\section*{Question}

The SiO$_2$ gate surface of an ion-sensitive transistor carries silanol groups that exchange protons with an aqueous electrolyte. Let $\psi_0$ be the electric potential of the oxide surface plane relative to the bulk electrolyte, $B$ the intrinsic proton buffer capacity of the surface (a number of protons per area and per pH unit), and $C$ the differential capacitance of the double layer per area. Show that
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}
=-\frac{kT\ln 10}{e}\;
\frac{1}{1+\dfrac{kT\,C\ln 10}{e^{2}B}},
\label{target}
\end{equation}
that its magnitude lies below the Nernst slope $kT\ln 10/e$, and evaluate it for a model gate.

\section*{Premises and conventions}

The elementary charge $e$ is positive, $k$ is the Boltzmann constant and $T$ the uniform, fixed temperature. Charge densities $\sigma$ are per area and carry their sign. The geometry is planar. The following premises are used.

\begin{enumerate}
\item Protons are in equilibrium between the bulk electrolyte and the surface plane, and no current flows in the electrolyte.
\item The surface has $N$ identical, independent sites per area, all in the plane at potential $\psi_0$. Each site is SiOH$_2^+$, SiOH or SiO$^-$. No other ion binds to it. The acidity constants, written with the proton activity at the surface plane, do not depend on the surface charge.
\item The transistor circuit holds the charge in the silicon constant. This charge and the fixed charge in the oxide have a total $Q$ per area and a distribution in depth that do not change with pH. The electric field vanishes deep in the silicon and deep in the electrolyte.
\item The background electrolyte is kept fixed while the pH is varied, so that the charge $\sigma_{\mathrm{dl}}$ on the electrolyte side is a differentiable function of $\psi_0$ alone. Its differential capacitance
\begin{equation}
C=-\frac{d\sigma_{\mathrm{dl}}}{d\psi_0}
\label{cap}
\end{equation}
is positive and finite.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Proton activity at the surface}

The electrochemical potential of a proton is $\mu^\circ+kT\ln a+e\psi$, where $a$ is its activity and $\psi$ the local potential. The bulk has $a=a_b$ and $\psi=0$; the surface plane has $a=a_s$ and $\psi=\psi_0$. Premise 1 makes the two electrochemical potentials equal:
\begin{equation}
kT\ln a_b=kT\ln a_s+e\psi_0 .
\end{equation}
Therefore
\begin{equation}
a_s=a_b\,e^{-e\psi_0/kT}.
\label{boltz}
\end{equation}
Define $\mathrm{pH}=-\log_{10}a_b$ and $\mathrm{pH}_s=-\log_{10}a_s$. Taking $-\log_{10}$ of \eqref{boltz} gives
\begin{equation}
\mathrm{pH}_s=\mathrm{pH}+\frac{e\psi_0}{kT\ln 10}.
\label{phs}
\end{equation}
A negative surface potential raises the proton activity at the surface and makes $\mathrm{pH}_s$ smaller than $\mathrm{pH}$.

\subsection*{(b) Intrinsic buffer capacity}

Let $\theta_+$, $\theta_0$ and $\theta_-$ be the fractions of sites in the forms SiOH$_2^+$, SiOH and SiO$^-$. The two deprotonation equilibria are
\begin{equation}
K_1=\frac{\theta_0\,a_s}{\theta_+},\qquad
K_2=\frac{\theta_-\,a_s}{\theta_0}.
\end{equation}
With the positive ratios
\begin{equation}
u=\frac{\theta_+}{\theta_0}=\frac{a_s}{K_1},\qquad
v=\frac{\theta_-}{\theta_0}=\frac{K_2}{a_s},
\label{uv}
\end{equation}
the condition $\theta_++\theta_0+\theta_-=1$ gives $\theta_0=1/(1+u+v)$. The charge density of the sites is then
\begin{equation}
\sigma_0=eN(\theta_+-\theta_-)=eN\,\frac{u-v}{1+u+v}.
\label{sigma}
\end{equation}

The intrinsic buffer capacity is the number of protons that the surface releases per area and per unit rise of the surface pH. Each released proton lowers the charge by $e$, so
\begin{equation}
B=-\frac{1}{e}\,\frac{d\sigma_0}{d\mathrm{pH}_s}.
\label{bdef}
\end{equation}
Since $\ln a_s=-\mathrm{pH}_s\ln 10$, this is
\begin{equation}
B=\frac{\ln 10}{e}\,\frac{d\sigma_0}{d\ln a_s}.
\end{equation}
From \eqref{uv}, $du/d\ln a_s=u$ and $dv/d\ln a_s=-v$. The quotient rule applied to \eqref{sigma} yields
\begin{equation}
\frac{1}{eN}\frac{d\sigma_0}{d\ln a_s}
=\frac{(u+v)(1+u+v)-(u-v)^2}{(1+u+v)^2}.
\end{equation}
In the numerator, $(u+v)^2-(u-v)^2=4uv$. Hence
\begin{equation}
B=N\ln 10\;\frac{u+v+4uv}{(1+u+v)^2}.
\label{bsite}
\end{equation}
Both $u$ and $v$ are positive, so $B>0$.

There is also an upper bound on $B$. Let $m$ be the charge number of a site, with values $+1$, $0$ and $-1$. Its mean is $\langle m\rangle=\theta_+-\theta_-$ and its mean square is $\langle m^2\rangle=\theta_++\theta_-$. Written with $u$ and $v$, the variance is
\begin{equation}
\langle m^2\rangle-\langle m\rangle^2
=\frac{u+v}{1+u+v}-\frac{(u-v)^2}{(1+u+v)^2}
=\frac{u+v+4uv}{(1+u+v)^2}.
\end{equation}
The buffer capacity is thus $N\ln 10$ times the variance of the site charge. The variance does not exceed $\langle m^2\rangle=1-\theta_0$, which is less than 1. Therefore
\begin{equation}
0<B<N\ln 10 .
\label{bbound}
\end{equation}

\subsection*{(c) Charge balance}

Apply Gauss's law to a box that reaches from deep in the silicon to deep in the electrolyte. The field vanishes at both ends by premise 3, so the enclosed charge is zero:
\begin{equation}
\sigma_0+\sigma_{\mathrm{dl}}+Q=0 .
\label{neutral}
\end{equation}
At a fixed bulk pH the left side is a function of $\psi_0$. By \eqref{phs}, $\partial\mathrm{pH}_s/\partial\psi_0=e/(kT\ln 10)$. Together with \eqref{bdef} and \eqref{cap} this gives
\begin{equation}
\frac{\partial}{\partial\psi_0}
\left(\sigma_0+\sigma_{\mathrm{dl}}+Q\right)
=-\frac{e^2B}{kT\ln 10}-C<0 .
\label{mono}
\end{equation}
The left side of \eqref{neutral} decreases strictly with $\psi_0$, so at most one surface potential satisfies the balance at a given pH. Where a solution exists, the nonzero derivative \eqref{mono} and the implicit function theorem make $\psi_0$ a differentiable function of pH.

\subsection*{(d) The response}

Differentiate the three relations along this solution. Equation \eqref{phs} gives
\begin{equation}
\frac{d\mathrm{pH}_s}{d\mathrm{pH}}
=1+\frac{e}{kT\ln 10}\,\frac{d\psi_0}{d\mathrm{pH}} .
\label{d1}
\end{equation}
The definition \eqref{bdef} and the chain rule give
\begin{equation}
\frac{d\sigma_0}{d\mathrm{pH}}
=-eB\,\frac{d\mathrm{pH}_s}{d\mathrm{pH}} .
\label{d2}
\end{equation}
Since $Q$ is constant, \eqref{neutral} and \eqref{cap} give
\begin{equation}
\frac{d\sigma_0}{d\mathrm{pH}}
=-\frac{d\sigma_{\mathrm{dl}}}{d\mathrm{pH}}
=C\,\frac{d\psi_0}{d\mathrm{pH}} .
\label{d3}
\end{equation}
Equate the right sides of \eqref{d2} and \eqref{d3} and insert \eqref{d1}:
\begin{equation}
C\,\frac{d\psi_0}{d\mathrm{pH}}
=-eB-\frac{e^2B}{kT\ln 10}\,\frac{d\psi_0}{d\mathrm{pH}} .
\end{equation}
Collecting the derivative on the left gives
\begin{equation}
\left(C+\frac{e^2B}{kT\ln 10}\right)
\frac{d\psi_0}{d\mathrm{pH}}=-eB .
\end{equation}
Division by the bracket, which is positive, and then by $e^2B/(kT\ln 10)$ in numerator and denominator yields \eqref{target}.

The same result can be written as a capacitive divider. Define the proton-exchange capacitance
\begin{equation}
C_{\mathrm H}=\frac{e^2B}{kT\ln 10}.
\label{ch}
\end{equation}
Then
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}
=-\alpha\,\frac{kT\ln 10}{e},\qquad
\alpha=\frac{C_{\mathrm H}}{C_{\mathrm H}+C}.
\label{alpha}
\end{equation}
Substitution of \eqref{alpha} into \eqref{d1} gives $d\mathrm{pH}_s/d\mathrm{pH}=1-\alpha$. The fraction $\alpha$ of a bulk pH change is compensated by the surface potential, and the remaining fraction changes the pH at the sites and thereby their charge.

\subsection*{(e) Bounds}

Because $C_{\mathrm H}$ and $C$ are positive and finite, $0<\alpha<1$. The response is negative and satisfies
\begin{equation}
\left|\frac{d\psi_0}{d\mathrm{pH}}\right|<\frac{kT\ln 10}{e}.
\label{bound}
\end{equation}
The Nernst slope is approached for $B\to\infty$ at fixed $C$, or for $C\to0$ at fixed $B$. Integrating \eqref{bound} over an interval $\Delta\mathrm{pH}>0$ throughout which the premises hold gives $|\Delta\psi_0|<(kT\ln 10/e)\,\Delta\mathrm{pH}$.

A finite site density gives a tighter bound. The magnitude in \eqref{target} increases with $B$, and $B<N\ln 10$ by \eqref{bbound}. Thus
\begin{equation}
\left|\frac{d\psi_0}{d\mathrm{pH}}\right|
<\frac{kT\ln 10}{e}\;\frac{1}{1+\kappa},\qquad
\kappa=\frac{kT\,C}{e^2N}.
\label{tight}
\end{equation}

\subsection*{(f) Response at zero charge}

Take $Q=0$ and $\sigma_{\mathrm{dl}}=0$ at $\psi_0=0$. The site charge vanishes when $u=v$, which by \eqref{uv} means $a_s^2=K_1K_2$. With $\mathrm pK_i=-\log_{10}K_i$, the balance \eqref{neutral} is satisfied by $\psi_0=0$ at
\begin{equation}
\mathrm{pH}=\tfrac12(\mathrm pK_1+\mathrm pK_2).
\end{equation}
There $u=v=s$ with $s=\sqrt{K_2/K_1}$, and \eqref{bsite} becomes
\begin{equation}
B=N\ln 10\;\frac{2s+4s^2}{(1+2s)^2}
=N\ln 10\;\frac{2s}{1+2s}.
\end{equation}
Insertion into \eqref{target} gives
\begin{equation}
\left.\frac{d\psi_0}{d\mathrm{pH}}\right|_{\psi_0=0}
=-\frac{kT\ln 10}{e}\;
\frac{1}{1+\kappa\left(1+\dfrac{1}{2s}\right)} .
\end{equation}
Since $s=10^{-(\mathrm pK_2-\mathrm pK_1)/2}$, a larger separation $\mathrm pK_2-\mathrm pK_1$ at fixed $N$, $C$ and $T$ reduces the magnitude of the response at zero charge.

\subsection*{(g) Change of the gate voltage}

Let $V_G$ be the voltage of the reference electrode relative to the silicon body. Assume that the reference electrode, the contacts and the dipole layer at the oxide surface contribute potential steps independent of pH. By premise 3 the charge distribution in the silicon and the oxide is fixed, so Poisson's equation gives a fixed potential difference between the silicon body and the oxide surface plane. This difference equals $V_G+\psi_0$ plus a constant. Hence
\begin{equation}
\frac{dV_G}{d\mathrm{pH}}=-\frac{d\psi_0}{d\mathrm{pH}}>0 .
\label{vg}
\end{equation}

\subsection*{(h) Numerical illustration: a model SiO$_2$ gate}

The gate is at $T=298.15$ K in an electrolyte of bulk pH 5. The model has an assumed site density $N=5\ \mathrm{nm^{-2}}$, assumed acidity exponents $\mathrm pK_1=-2$ and $\mathrm pK_2=6$, and an assumed constant double-layer capacitance $C=0.2\ \mathrm{F\,m^{-2}}$. It is further assumed that $Q=0$ and $\sigma_{\mathrm{dl}}=-C\psi_0$. The results are those of this model.

\textbf{Surface potential.} Put $y=e\psi_0/kT$. Equations \eqref{phs} and \eqref{uv} give
\begin{equation}
u=10^{\mathrm pK_1-\mathrm{pH}}\,e^{-y},\qquad
v=10^{\mathrm{pH}-\mathrm pK_2}\,e^{y}.
\end{equation}
The balance $\sigma_0=C\psi_0$, divided by $eN$, becomes
\begin{equation}
\frac{u-v}{1+u+v}=\kappa y,\qquad \kappa=0.00641.
\label{root}
\end{equation}
The left side lies between $-1$ and $1$, whereas $\kappa y$ takes all real values, so a solution exists; by \eqref{mono} it is unique. Numerical solution gives $y=-2.03$, hence
\begin{equation}
\psi_0=\frac{kT}{e}\,y=-52.1\ \mathrm{mV},\qquad
\mathrm{pH}_s=4.12.
\end{equation}

\textbf{Buffer capacity.} At this solution $\log_{10}u=-6.12$ and $v=0.0132$. Equation \eqref{bsite} gives
\begin{equation}
B=0.148\ \mathrm{nm^{-2}}\ \text{per pH unit}.
\end{equation}

\textbf{Response.} The proton-exchange capacitance from \eqref{ch} is $C_{\mathrm H}=0.400\ \mathrm{F\,m^{-2}}$, and the ratio in the denominator of \eqref{target} is
\begin{equation}
\frac{kT\,C\ln 10}{e^2B}=\frac{C}{C_{\mathrm H}}=0.500.
\end{equation}
The Nernst slope at this temperature is $59.2$ mV per pH unit, and $\alpha=0.667$. Therefore
\begin{equation}
\frac{d\psi_0}{d\mathrm{pH}}
=-39.4\ \mathrm{mV}\ \text{per pH unit}.
\end{equation}

\textbf{Check.} Solving \eqref{root} afresh at bulk pH values 0.01 above and below the operating point, and dividing the difference of the two surface potentials by the difference of the two pH values, gives $-39.4$ mV per pH unit. This calculation uses the full charge balance and does not use \eqref{target}.

The evaluation of \eqref{target} at the solution of \eqref{root} is repeated in the figure over a range of bulk pH, with $T=298.15$ K, $N=5\ \mathrm{nm^{-2}}$, $\mathrm pK_1=-2$, $\mathrm pK_2=6$ and $C=0.2\ \mathrm{F\,m^{-2}}$ held fixed. The magnitude of the response is smallest at the point of zero charge, pH 2, where the surface buffers weakly. Above this pH it rises towards the Nernst slope but stays below it.

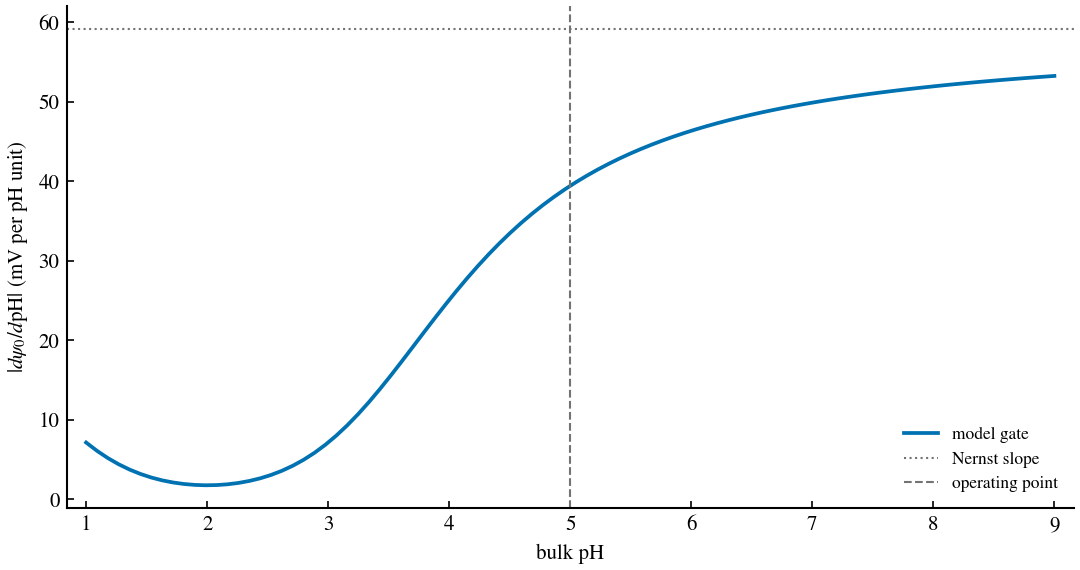

By \eqref{vg}, the gate voltage must rise by 39.4 mV per pH unit at the operating point to keep the silicon charge constant.